Where does the Onsager term in the TAP equations come from, and why does it move the transition from 2J to J?

Question

For the Sherrington–Kirkpatrick (SK) spin glass with couplings of variance J²/N I wrote down the mean-field equations mᵢ = tanh((Σⱼ Jᵢⱼmⱼ + hᵢ)/T). Linearised, they become unstable when T reaches the largest eigenvalue of the coupling matrix, which is 2J. The Thouless–Anderson–Palmer (TAP) equations contain one more term and put the instability at T = J.

How is that term derived? I would like to see two independent derivations, with their assumptions spelled out. Does the same term appear in the spherical SK model, which can be solved from the eigenvalue density?

Answer

The extra term subtracts the part of the field on a spin that this spin has itself induced in the others. Route 1 obtains it by adding one spin to the system. Route 2 obtains it by expanding the free energy at fixed magnetisations.

Conventions and result

Set Boltzmann's constant to 1 and write β = 1/T. The N spins sᵢ = ±1 have the energy

    H = −Σ(i<j) Jᵢⱼsᵢsⱼ − Σᵢ hᵢsᵢ.

The couplings are symmetric, with Jᵢᵢ = 0. For i < j they are independent Gaussian variables of mean zero and variance J²/N, and the limit N → ∞ is understood. Brackets ⟨…⟩ denote a thermal average at fixed couplings within one thermodynamic state. Define

    mᵢ = ⟨sᵢ⟩,   Cᵢⱼ = ⟨sᵢsⱼ⟩ − mᵢmⱼ,   vᵢ = Cᵢᵢ = 1 − mᵢ²,

    q = (1/N) Σᵢ mᵢ²,   w = (1/N) Σᵢ vᵢ²,   x = β²J²w.

Differentiating the Boltzmann weight gives the response relation

    ∂mᵢ/∂hⱼ = βCᵢⱼ.   (1)

The results to be derived are the TAP equations

    mᵢ = tanh[β(Σⱼ Jᵢⱼmⱼ + hᵢ) − β²J²(1 − q)mᵢ]   (2)

and the Plefka condition

    x = (J/T)² (1/N) Σᵢ (1 − mᵢ²)² ≤ 1.   (3)

Each route requires x < 1 and contains a quantity that diverges as x → 1. Equality in (3) denotes that limiting case.

Route 1: the cavity method

Step 1. The field in the cavity.

Take a system of N spins, called the cavity system, and mark its averages with a superscript c. Prepare a further spin s₀ with fresh couplings J₀ⱼ. The field that the N spins exert at the empty site is

    y = Σⱼ J₀ⱼsⱼ.

Before s₀ is attached, its thermal mean and variance are

    a = Σⱼ J₀ⱼmⱼᶜ,   V = Σⱼₖ J₀ⱼJ₀ₖCⱼₖᶜ.

Assume that the cavity state is independent of the J₀ⱼ, that it continues into one state of the enlarged system, and that site averages such as q change by amounts that vanish as N → ∞.

Step 2. The variance does not depend on the site.

Let A be a symmetric matrix independent of the J₀ⱼ. By Wick's theorem for Gaussian variables, the quadratic form Σⱼₖ J₀ⱼJ₀ₖAⱼₖ has, over the choice of couplings,

    mean = (J²/N) Tr A,   variance = 2(J²/N)² Tr A².   (4)

Assume that (1/N) Tr C⁴ stays bounded as N grows. By the Cauchy–Schwarz inequality the quantity

    S = (1/N) Tr C² = (1/N) Σⱼₖ Cⱼₖ²

is then bounded too. With A = Cᶜ the variance in (4) is 2J⁴S/N, which tends to zero. The diagonal elements of C sum to N(1 − q), so

    V = J²(1 − q).   (5)

Step 3. Attach the spin.

Assume that the thermal cumulants of y beyond the second vanish as N → ∞, so that y is Gaussian in the cavity state. Attaching s₀ adds the energy −s₀(y + h₀). The joint weight of s₀ and y is therefore

    P(s₀, y) ∝ exp[−½(y − a)²/V + βs₀(y + h₀)].

Completing the square in y turns this into

    P(s₀, y) ∝ exp[−½(y − a − βVs₀)²/V] × exp[βs₀(a + h₀) + β²Vs₀²/2].   (6)

The integral of the first factor over y does not depend on s₀. In the second factor s₀² = 1, so the two values of s₀ have weights proportional to exp[±β(a + h₀)], and

    m₀ = tanh β(a + h₀).   (7)

The field inside the tanh is built from the magnetisations mⱼᶜ that the other spins have when s₀ is absent.

Step 4. Return to the magnetisations of the full system.

By (6), the mean of y at given s₀ is a + βVs₀. Average this over s₀. The full average of y is also Σⱼ J₀ⱼmⱼ by definition, so

    Σⱼ J₀ⱼmⱼ = a + βVm₀.   (8)

The difference βVm₀ between the mean fields with and without the spin is the Onsager reaction field. Solve (8) for a, use (5), and insert the result in (7):

    m₀ = tanh[β(Σⱼ J₀ⱼmⱼ + h₀) − β²J²(1 − q)m₀].

Any spin can play the part of s₀, so this is (2).

Step 5. Consistency of the premises.

Step 2 required S to be finite, and the same construction computes S. Assume that (7) may be differentiated with respect to the field hₖ on another site, to leading order in N. With (1) applied to both systems,

    C₀ₖ = βv₀ Σⱼ J₀ⱼCⱼₖᶜ   for k ≠ 0.   (9)

Square this and sum over k. The result is β²v₀² times the quadratic form of (4) with A = (Cᶜ)². Its variance tends to zero by the bound on Tr C⁴, and its mean is J²S. Adding the diagonal term C₀₀² = v₀² gives

    Σₖ C₀ₖ² = v₀²(1 + β²J²S),

where k now includes 0. Averaging over the choice of the added site gives S = w + xS, or

    S = w/(1 − x).   (10)

S is a sum of squares and w is positive. For x ≥ 1 the equation S = w + xS has no finite non-negative solution, and S diverges as x approaches 1 from below. This is condition (3).

Route 2: expansion at fixed magnetisations

Step 1. The Legendre transform.

Now treat the mᵢ as independent variables. Write δᵢ = sᵢ − mᵢ and U = Σ(i<j) Jᵢⱼsᵢsⱼ. Multiply the interaction by a parameter α and define

    Φ(α, m) = min over b of ln Σₛ exp[αβU + Σᵢ bᵢδᵢ],   (11)

where Σₛ runs over all spin configurations. The minimum condition is ⟨δᵢ⟩ = 0, so the auxiliary fields bᵢ(α) hold the magnetisations at their prescribed values for every α. The physical system has α = 1 and bᵢ = βhᵢ, and −TΦ is its free energy at fixed magnetisations.

Because (11) is stationary in the bᵢ, their variation drops out of the first derivatives. With a prime for the derivative with respect to α,

    ∂Φ/∂mᵢ = −bᵢ,   Φ′ = β⟨U⟩.   (12)

The plan is to expand Φ about α = 0, where the spins are independent. Assume that this series, with N → ∞ taken term by term, describes the state at α = 1.

Step 2. Orders zero and one.

At α = 0 the constraint gives bᵢ = artanh mᵢ, and Φ is the entropy of independent spins:

    Φ(0) = Σᵢ σ(mᵢ),

    σ(m) = −½(1 + m) ln[(1 + m)/2] − ½(1 − m) ln[(1 − m)/2],

with dσ/dm = −artanh m. The average of U factorises, so

    Φ′(0) = β Σ(i<j) Jᵢⱼmᵢmⱼ.

These two terms, inserted in the first relation of (12), give the mean-field equations of the question.

Step 3. Order two.

For an observable X that does not contain α, differentiation of the normalised weight gives d⟨X⟩/dα = ⟨XW⟩, where

    W = β(U − ⟨U⟩) + Σᵢ bᵢ′δᵢ.

We have ⟨W⟩ = 0. Since the mᵢ do not change with α, we also have ⟨δᵢW⟩ = 0. Hence

    Φ″ = β⟨UW⟩ = ⟨W²⟩.

Exchanging the order of the derivatives in (12) gives bᵢ′ = −∂Φ′/∂mᵢ, which equals −β Σⱼ Jᵢⱼmⱼ at α = 0. At the same point, substituting sᵢ = mᵢ + δᵢ gives

    U − ⟨U⟩ = Σ(i<j) Jᵢⱼδᵢδⱼ + Σᵢ δᵢ Σⱼ Jᵢⱼmⱼ.

The terms linear in δ cancel in W, leaving

    W = β Σ(i<j) Jᵢⱼδᵢδⱼ   at α = 0.

The δᵢ are independent there, with mean zero and variance vᵢ. A product of two bonds therefore averages to zero unless the bonds coincide, and

    Φ″(0) = β² Σ(i<j) Jᵢⱼ²vᵢvⱼ → Nβ²J²(1 − q)²/2.   (13)

The last form follows from the law of large numbers, which replaces Jᵢⱼ² by J²/N. This step and the estimates below take the mᵢ to be chosen independently of the couplings.

Step 4. Order three.

One more derivative gives Φ‴ = ⟨W³⟩ + 2⟨WW′⟩. The last term vanishes, because W′ is a constant plus a linear combination of the δᵢ. In ⟨W³⟩ no site may occur just once, which leaves one bond taken three times or three bonds forming a triangle. With ⟨δᵢ³⟩ = −2mᵢvᵢ,

    Φ‴(0) = 4β³ Σ(i<j) Jᵢⱼ³mᵢmⱼvᵢvⱼ + 6β³ Σ(i<j<k) JᵢⱼJⱼₖJₖᵢvᵢvⱼvₖ.   (14)

Within each sum the terms are uncorrelated, with mean zero and mean square of order 1/N³. The first sum has of order N² terms, so its size is of order 1/√N. The second has of order N³ terms, so its size is of order 1. Both vanish relative to (13), which is of order N.

Step 5. The equation of state.

Keep the orders up to the second and set α = 1:

    Φ = Σᵢ σ(mᵢ) + β Σ(i<j) Jᵢⱼmᵢmⱼ + Nβ²J²(1 − q)²/4.   (15)

Since ∂q/∂mᵢ = 2mᵢ/N, the relation ∂Φ/∂mᵢ = −βhᵢ reads

    −artanh mᵢ + β Σⱼ Jᵢⱼmⱼ − β²J²(1 − q)mᵢ = −βhᵢ.

Solving for the mᵢ in the first term gives (2). The reaction term is the gradient of the second-order term of Φ.

Step 6. Convergence of the ring terms.

The triangle in (14) is the first member of a family. Consider a closed ring of n ≥ 3 distinct sites, and the term of Φ that is linear in each of its n couplings. A non-empty proper subset of the ring's bonds has at least two loose ends, each carrying a lone δ of mean zero. It thus contributes neither to the average in (11) nor to a further shift of the bᵢ. The complete ring carries δᵢ² on each site and contributes

    βⁿ × (product of its n couplings) × (product of its n factors vᵢ).

Different rings are uncorrelated, because some coupling occurs in one and not in the other. Each ring corresponds to 2n ordered lists of sites, from n starting points and two directions. The sum of all rings of length n therefore has the variance

    (β²J²/N)ⁿ (Nw)ⁿ/(2n) = xⁿ/(2n)

at large N. For x < 1 all lengths together give

    Σ(n≥3) xⁿ/(2n) = −½[ln(1 − x) + x + x²/2].   (16)

The rings then add a term of order 1 to Φ. A given site lies on a fraction n/N of the rings of length n, so their contribution to ∂Φ/∂mᵢ is of order 1/√N and drops out of (2). For x ≥ 1 the series in (16) diverges. This is condition (3) again. That the remaining terms of fourth and higher order also drop out is taken as a premise.

The mode susceptibility and the transition

In zero field mᵢ = 0 solves (2). Near this solution q is of second order in the mᵢ, so the linearised equations are

    (T + J²/T)mᵢ − Σⱼ Jᵢⱼmⱼ = hᵢ.

Project them on an eigenvector of the coupling matrix with eigenvalue λ. The ratio of magnetisation to field in that mode is

    χ(λ) = 1/(T − λ + J²/T).   (17)

By Wigner's semicircle law the eigenvalues have the density

    ρ(λ) = √(4J² − λ²)/(2πJ²),   −2J ≤ λ ≤ 2J,

and for Gaussian couplings the largest one tends to 2J. Without the reaction term the susceptibility of that mode would be 1/(T − 2J). With it,

    χ(2J) = T/(T − J)²,   (18)

which is finite at T = 2J and diverges at T = J.

Expression (18) is positive on both sides of T = J, so its sign does not rule out the solution mᵢ = 0 at low temperature. Condition (3) does, since this solution has x = J²/T², which exceeds 1 for T < J.

With the reaction term the inverse susceptibility of the mode λ = 2J is (T − J)²/T, and without it T − 2J; the figure shows both against temperature for the solution mᵢ = 0. The mean-field line crosses zero at T = 2J, while the TAP curve lies higher by J²/T and only touches zero at T = J. Its rising branch to the left of that point belongs to the solution that condition (3) excludes.

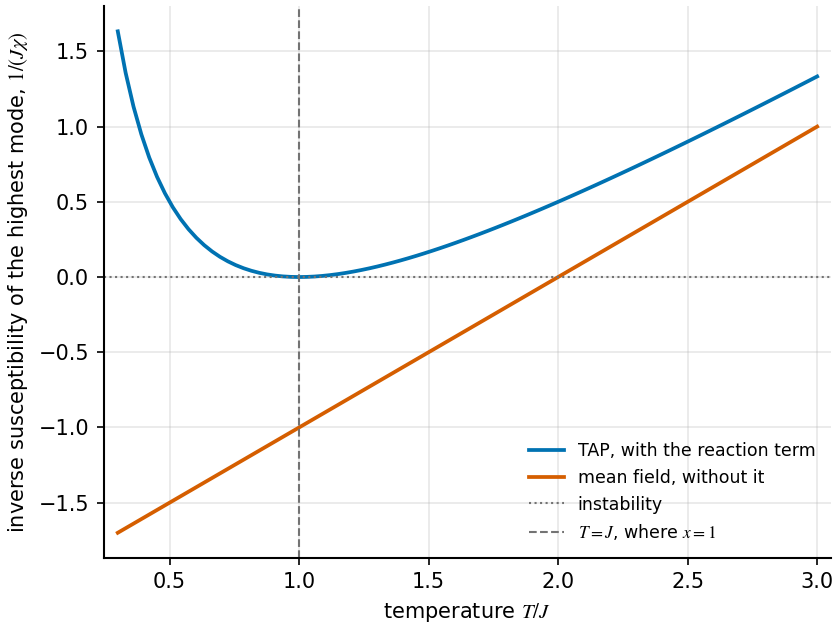

The eigenvalue density shows what goes wrong there. For z ≥ 2J define

    g(z) = ∫ ρ(λ) dλ/(z − λ).

Substitute λ = 2J cos θ and z = J(u + 1/u) with 0 < u < 1. Then

    g = (2u/(πJ)) ∫ sin²θ dθ/(1 − 2u cos θ + u²),

with θ running from 0 to π. Use the series sin θ/(1 − 2u cos θ + u²) = Σ(n≥0) uⁿ sin[(n + 1)θ]. Orthogonality of the sines removes all terms with n > 0 and gives g = u/J, which extends to u = 1 by continuity. Thus

    z = 1/g + J²g,   with 0 < Jg ≤ 1.   (19)

Differentiating this relation gives, for z > 2J,

    ∫ ρ(λ) dλ/(z − λ)² = −dg/dz = g²/(1 − J²g²).   (20)

By (1), the average of χ(λ) over all modes has to equal β when every mᵢ is zero. By (17) this average is g(T + J²/T), for which u is the smaller of J/T and T/J. For T ≥ J it equals 1/T, as required. For T < J it equals T/J², which violates (1). At T = 0.5 J, for example, the mode average is 0.50/J where (1) requires 2.0/J.

For T > J, equation (20) also gives S = T² ∫ ρχ² dλ = T²/(T² − J²). This agrees with (10) at w = 1.

The spherical model from the eigenvalue density

Let the sᵢ be real numbers subject to Σᵢ sᵢ² = N. Impose this constraint on the thermal average, through a multiplier z in the weight exp[−βH − βz Σᵢ sᵢ²/2]. The weight is Gaussian and is normalisable when z exceeds the largest eigenvalue. Its mean obeys

    zmᵢ − Σⱼ Jᵢⱼmⱼ = hᵢ,   (21)

and the mode with eigenvalue λ has the variance T/(z − λ). The constraint becomes

    1 = q + Tg(z),   that is,   g = β(1 − q).   (22)

Insert this in (19) to get z = T/(1 − q) + βJ²(1 − q). Equation (21) then takes the form

    mᵢ = β(1 − q)[Σⱼ Jᵢⱼmⱼ + hᵢ − βJ²(1 − q)mᵢ].   (23)

The bracket contains the same reaction field as (2). Here it comes from the term J²g in (19). The tanh is replaced by the linear response of a Gaussian spin of variance 1 − q.

Both routes reproduce (23). In route 1, multiply (6) by exp(−βzs₀²/2) and integrate over y. The spin s₀ is then Gaussian, with variance T/(z − βV). This is the same at every site, so the constraint makes it 1 − q. Hence m₀ = β(1 − q)(a + h₀), and (8) gives (23). In route 2, Φ(0) becomes the entropy of Gaussian spins of variance 1 − q, which is (N/2) ln(1 − q) plus a constant. Its derivative −mᵢ/(1 − q) replaces −artanh mᵢ in step 5, with the same outcome.

Since now vᵢ = 1 − q, the Plefka parameter is

    x = β²J²(1 − q)² = (Jg)².

The condition x ≤ 1 is thus the bound Jg ≤ 1 in (19), which expresses that z cannot enter the spectrum.

To solve the model, let the hᵢ be Gaussian with mean zero and variance h², independent of each other and of the couplings. Their components along the eigenvectors have the same variance. Then (21) gives q = h² ∫ ρ dλ/(z − λ)², and (20) and (22) turn this into

    q(1 − x) = β²h²(1 − q)².   (24)

For T > J we have x ≤ J²/T² < 1, so q → 0 as h → 0. Then z → T + J²/T, and the mode susceptibility 1/(z − λ) coincides with (17).

For T < J the bound x ≤ 1 forces q ≥ 1 − T/J > 0. As h → 0, equation (24) then requires x → 1. Hence q → 1 − T/J and z → 2J: the zero-field ordered phase of the spherical model lies on the boundary of the Plefka condition. At T = 0.5 J, where the limiting value of q is 0.5000, the solution of (24) approaches that boundary as follows.

    h/J      q          z/J         x
    0.6      0.6042     2.05486     0.627
    0.3      0.5373     2.00600     0.857
    0.1      0.5049     2.00010     0.981

What each route assumes

Both routes use independent Gaussian couplings of mean zero and variance J²/N, the limit N → ∞, and averages within one state. Neither uses the semicircle law to obtain (2) or (3). That law enters when (17) is evaluated at the edge of the spectrum or averaged over it.

The cavity method makes no expansion in β. Its premises concern the state at the temperature of interest:

• The cavity state is independent of the new couplings and continues into one state of the enlarged system, with the same site averages.

• Correlations are weak in the sense that (1/N) Tr C⁴ is bounded. This fixes the variance (5).

• The cavity field is Gaussian, and the resulting relation (7) may be differentiated with respect to the other fields.

In this route (3) is a necessary condition for the premises to be consistent with one another, through (10).

The expansion at fixed magnetisations removes no spin and assumes no distribution of the local field. Its premises concern the series:

• The expansion about independent spins, taken term by term at large N, describes the state at α = 1.

• The terms of fourth and higher order other than the rings contribute neither to Φ/N nor to ∂Φ/∂mᵢ as N → ∞.

• The terms dropped for magnetisations independent of the couplings also drop out of Φ/N and ∂Φ/∂mᵢ as N → ∞ at the solutions of (2), which depend on the couplings.

In this route (3) marks the boundary of convergence, in mean square, of the ring series (16).

The spherical solution needs neither list. It uses the constraint on the thermal average and the semicircle law, and it obtains both the reaction term and the bound x ≤ 1 from the single relation (19).